## Triggering probability for unequal ionisation coefficients

### Premises and conventions

The multiplication region of a reverse-biased junction occupies $0\le x\le W$, with the p-side edge at $x=0$ and the n-side edge at $x=W$. Electrons drift towards increasing $x$ and holes towards decreasing $x$. The derivation uses these premises.

1. An electron ionises with probability $\alpha(x)\,dx$ in a path element $dx$, a hole with probability $\beta(x)\,dx$. Both coefficients are positive, bounded functions of position and do not depend on the carrier's history.
2. The ratio $k=\beta/\alpha$ is the same at every $x$, while $\alpha$ itself may vary with $x$.
3. An ionisation at $x$ leaves the original carrier there and adds one electron and one hole at the same place.
4. Carriers act independently, do not recombine in the region, and do not alter the field during the build-up.
5. A carrier *triggers* an avalanche if the number of ionisations descending from it is infinite.

The position is measured by

$$t=\int_0^x\alpha(x')\,dx',\qquad 0\le t\le N,\qquad N=\int_0^W\alpha(x)\,dx .$$

Per unit of $t$, an electron ionises at rate 1 and a hole at rate $k$. The profile of $\alpha$ therefore enters through $N$ alone.

Let $u(t)$ be the probability that an electron starting at $t$ does not trigger, and $v(t)$ the same probability for a hole. The two quantities sought are

$$P_e=1-u(0),\qquad P_h=1-v(N),$$

for an electron injected at the p-side edge and a hole injected at the n-side edge. The abbreviation $u_0=u(0)=1-P_e$ is used below.

### Equations for the non-triggering probabilities

An electron starting at $t$ leaves the region without ionising with probability $e^{-(N-t)}$. Otherwise its first ionisation lies in $dy$ at $y>t$ with probability $e^{-(y-t)}dy$, and two electrons and one hole then continue from $y$. By independence, none of the three triggers with probability $u(y)^2v(y)$. The same reasoning holds for a hole, so that

$$u(t)=e^{-(N-t)}+\int_t^N e^{-(y-t)}\,u(y)^2v(y)\,dy,$$

$$v(t)=e^{-kt}+\int_0^t k\,e^{-k(t-y)}\,u(y)\,v(y)^2\,dy .$$

The first terms are positive, hence $u>0$ and $v>0$. Differentiation with respect to $t$ gives

$$\frac{du}{dt}=u\,(1-uv),\qquad \frac{dv}{dt}=-k\,v\,(1-uv),\qquad u(N)=1,\quad v(0)=1 .$$

Conversely, multiplying these differential equations by the integrating factors $e^{-t}$ and $e^{kt}$ and integrating from the respective boundary restores the integral equations. The two forms are equivalent.

**Selection of the solution.** The constant pair $u=v=1$ solves the equations for every $N$, so a rule is needed when a second solution exists. Let $u_n$ and $v_n$ be the probabilities that the tree of descendants ends within $n$ generations, with $u_0$ and $v_0$ of this sequence set to zero. Inserting $u_n,v_n$ on the right-hand sides of the integral equations yields $u_{n+1},v_{n+1}$. Let $(U,V)$ be any solution with values between 0 and 1. The sequence starts below it, and the right-hand sides do not decrease when $u$ or $v$ increases. By induction $u_n\le U$ and $v_n\le V$ for all $n$. The limits of $u_n$ and $v_n$ are the probabilities of a finite tree, so the physical solution is the smallest one. A solution with $u(0)<1$ therefore takes precedence over $u=v=1$.

### The invariant and the closed law

From the differential equations,

$$\frac{d}{dt}\left(\ln v+k\ln u\right)=-k(1-uv)+k(1-uv)=0 .$$

Thus $v\,u^k$ is constant, and its value at $t=0$ is $u_0^k$. At $t=N$, where $u=1$, this gives

$$\boxed{\,1-P_h=(1-P_e)^k\,}$$

The product $w=uv$ is the probability that neither member of a pair created at $t$ triggers. It obeys

$$\frac{dw}{dt}=(1-k)\,w\,(1-w),\qquad w(0)=u_0,\qquad w(N)=u_0^k .$$

If $u_0=1$, then $w=1$ throughout and the solution is $u=v=1$. If $u_0<1$, uniqueness of solutions of this differential equation prevents $w$ from reaching 1, and division by $w(1-w)$ is allowed:

$$\frac{d}{dt}\ln\frac{w}{1-w}=1-k .$$

Integration from $t=0$ to $t=N$ gives

$$(1-k)N=\ln\frac{u_0^k}{1-u_0^k}-\ln\frac{u_0}{1-u_0},$$

and, after collecting the powers of $u_0$,

$$\boxed{\,(1-k)N=\ln\frac{1-u_0}{1-u_0^k}-(1-k)\ln u_0,\qquad u_0=1-P_e\,}$$

This is the closed triggering law for $k\ne1$. For $k=1$ the product $w$ keeps the value $u_0$, and $d\ln u/dt=1-u_0$ gives $N=-\ln u_0/(1-u_0)$.

**Profile.** Integrating only up to $t$ gives, for $k\neq1$,

$$w(t)=\frac{u_0}{D(t)},\qquad D(t)=u_0+(1-u_0)\,e^{-(1-k)t}.$$

With $v=u_0^k u^{-k}$ it follows that

$$u(t)=u_0\,D(t)^{-1/(1-k)},\qquad v(t)=D(t)^{k/(1-k)} .$$

Any $u_0$ between 0 and 1 that satisfies the closed law makes $u(N)=1$. Since $D>u_0$, one has $w<1$. Hence $u$ rises to 1 and $v$ falls from 1, and both lie between 0 and 1. For $k=1$ the corresponding profile is $u=u_0e^{(1-u_0)t}$, $v=e^{-(1-u_0)t}$, with the same properties. Every root $u_0<1$ of the law thus belongs to an admissible solution.

### Existence of a threshold

Set $s=-\ln u_0$, so that $P_e=1-e^{-s}$ and $P_h=1-e^{-ks}$. With $1-e^{-s}=2e^{-s/2}\sinh(s/2)$ and the same identity for $ks$, the law becomes

$$N(s)=\frac s2+\frac{1}{1-k}\,\ln\frac{\sinh(s/2)}{\sinh(ks/2)} .$$

As $s\to0$ the ratio of hyperbolic sines tends to $1/k$, and $N(s)$ tends to

$$N_b=\frac{\ln(1/k)}{1-k},\qquad N_b=1\ \text{ for } k=1 .$$

The derivative for $k\ne1$ is

$$\frac{dN}{ds}=\frac12+\frac{1}{(1-k)s}\left[g\!\left(\frac s2\right)-g\!\left(\frac{ks}2\right)\right],\qquad g(z)=z\coth z .$$

The function $g$ increases for $z>0$, because

$$g'(z)=\frac{\sinh 2z-2z}{2\sinh^2 z}>0 .$$

The bracket therefore has the sign of $1-k$, and $dN/ds>1/2$. For $k=1$ the law reads $N=s/2+g(s/2)$, with the same consequence. So $N(s)$ rises steadily from $N_b$ without bound:

- for $N\le N_b$ there is no root $s>0$, and $P_e=P_h=0$;
- for $N>N_b$ there is one root $s>0$, and the selection rule makes it the physical one.

**Identity with breakdown.** Let $m(t)$ be the mean total number of pairs, the first included, that descend from a pair created at $t$. Its electron crosses the interval from $t$ to $N$ and its hole the interval from $t$ to 0, hence

$$m(t)=1+\int_t^N m(y)\,dy+k\int_0^t m(y)\,dy .$$

Differentiation gives $dm/dt=-(1-k)m$. Inserting $m(t)=m(0)e^{-(1-k)t}$ at $t=0$ yields

$$m(0)=\frac{1-k}{e^{-(1-k)N}-k}.$$

For $N<N_b$ this solution is positive. The mean is a sum of non-negative contributions from successive generations, and induction bounds its partial sums by the positive solution, so the mean is finite and equal to it. As $N$ approaches $N_b$ from below, the denominator tends to zero and $m(0)$ diverges. For $k=1$ the same steps give $m=1/(1-N)$. The threshold for triggering is thus the value of $N$ at which the mean multiplication diverges.

### Slope at threshold

Let $\delta=N-N_b>0$. The expansion $\ln(\sinh z/z)=z^2/6+O(z^4)$, used at $z=s/2$ and $z=ks/2$, gives

$$\delta=\frac s2+\frac{1}{1-k}\,\frac{(1-k^2)s^2}{24}+O(s^4)=\frac s2+\frac{(1+k)s^2}{24}+O(s^4).$$

Inversion to second order gives

$$s=2\delta-\frac{1+k}{3}\,\delta^2+O(\delta^3).$$

Inserting this in $P_e=s-s^2/2+O(s^3)$ and $P_h=ks-k^2s^2/2+O(s^3)$ yields

$$P_e=2\delta-\frac{7+k}{3}\,\delta^2+O(\delta^3),\qquad P_h=2k\delta-\frac{k(1+7k)}{3}\,\delta^2+O(\delta^3).$$

The case $k=1$ follows from $N=s/2+g(s/2)$ and agrees with these formulas. To first order,

$$\boxed{\,P_e\simeq2(N-N_b),\qquad P_h\simeq2k(N-N_b)\,}$$

The electron slope $dP_e/dN=2$ at threshold is the same for every $k>0$, whereas the hole slope is $2k$. Three consequences follow.

**Bound.** Since $dN/ds>1/2$, one has $s<2\delta$. With $1-e^{-z}<z$ for $z>0$, this gives $P_e<2\delta$ and $P_h<2k\delta$ for every $\delta>0$. The linear laws are upper bounds.

The bound $P_e<2\delta$ and the slopes at threshold are illustrated by plotting the closed law against $\delta$ for $k$ = 0.05 and $k=1/2$, together with the line $2\delta$. The two electron curves nearly coincide: they leave the threshold along this line and then fall below it. The hole curves start with the slope $2k$ and are well separated.

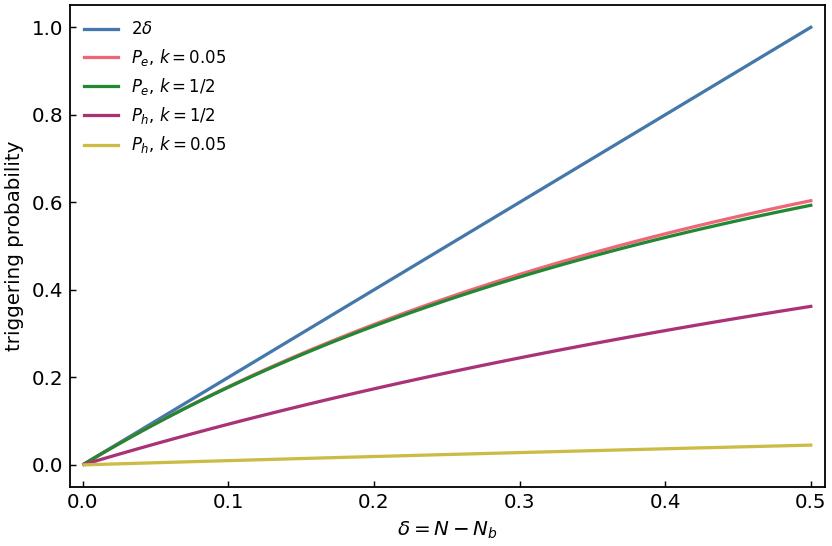

**Relative excess.** With $\varepsilon=(N-N_b)/N_b$ as the variable, the electron law reads $P_e\simeq2N_b\,\varepsilon$. Its slope depends on $k$ through $N_b$. The slope is independent of $k$ when the variable is $N$ itself.

**Pairs created inside the region.** A pair created at $t$ triggers with probability

$$1-w(t)=\frac{P_e\,e^{-(1-k)t}}{D(t)} .$$

To first order in $\delta$ this is $2\delta\,e^{-(1-k)t}$. It goes from $2\delta$ at the p-side edge to $2k\delta$ at the n-side edge, because $e^{-(1-k)N_b}=k$.

### Numerical illustration

Consider a model silicon single-photon avalanche diode with an assumed constant ratio $k$ = 0.05, operated with $N$ at 1 per cent above its breakdown value. The results below belong to this model.

The threshold formula gives $N_b$ = 3.1534, so that $N$ = 3.1849 and $\delta$ = 0.03153. The root of the closed law is $s$ = 0.06272. From it follow $P_e=1-e^{-s}$ and $P_h=1-e^{-ks}$, listed with the two expansions.

| Injected carrier | Closed law | First order | Second order |
|---|---|---|---|
| Electron at the p-side edge | 0.0608 | 0.0631 | 0.0607 |
| Hole at the n-side edge | 0.00313 | 0.00315 | 0.00313 |

The first-order values lie above those of the closed law, as the bound requires: by 3.7 per cent for the electron and by 0.71 per cent for the hole. The electron is 19.4 times as likely to trigger as the hole. A pair created where half of the integral of $\alpha$ has been accumulated, at $t=N/2$, triggers with probability 0.0141.

In this model diode, an excess of 1 per cent in $N$ gives a triggering probability of 6.08 per cent for an electron injected at the p-side edge and 0.313 per cent for a hole injected at the n-side edge.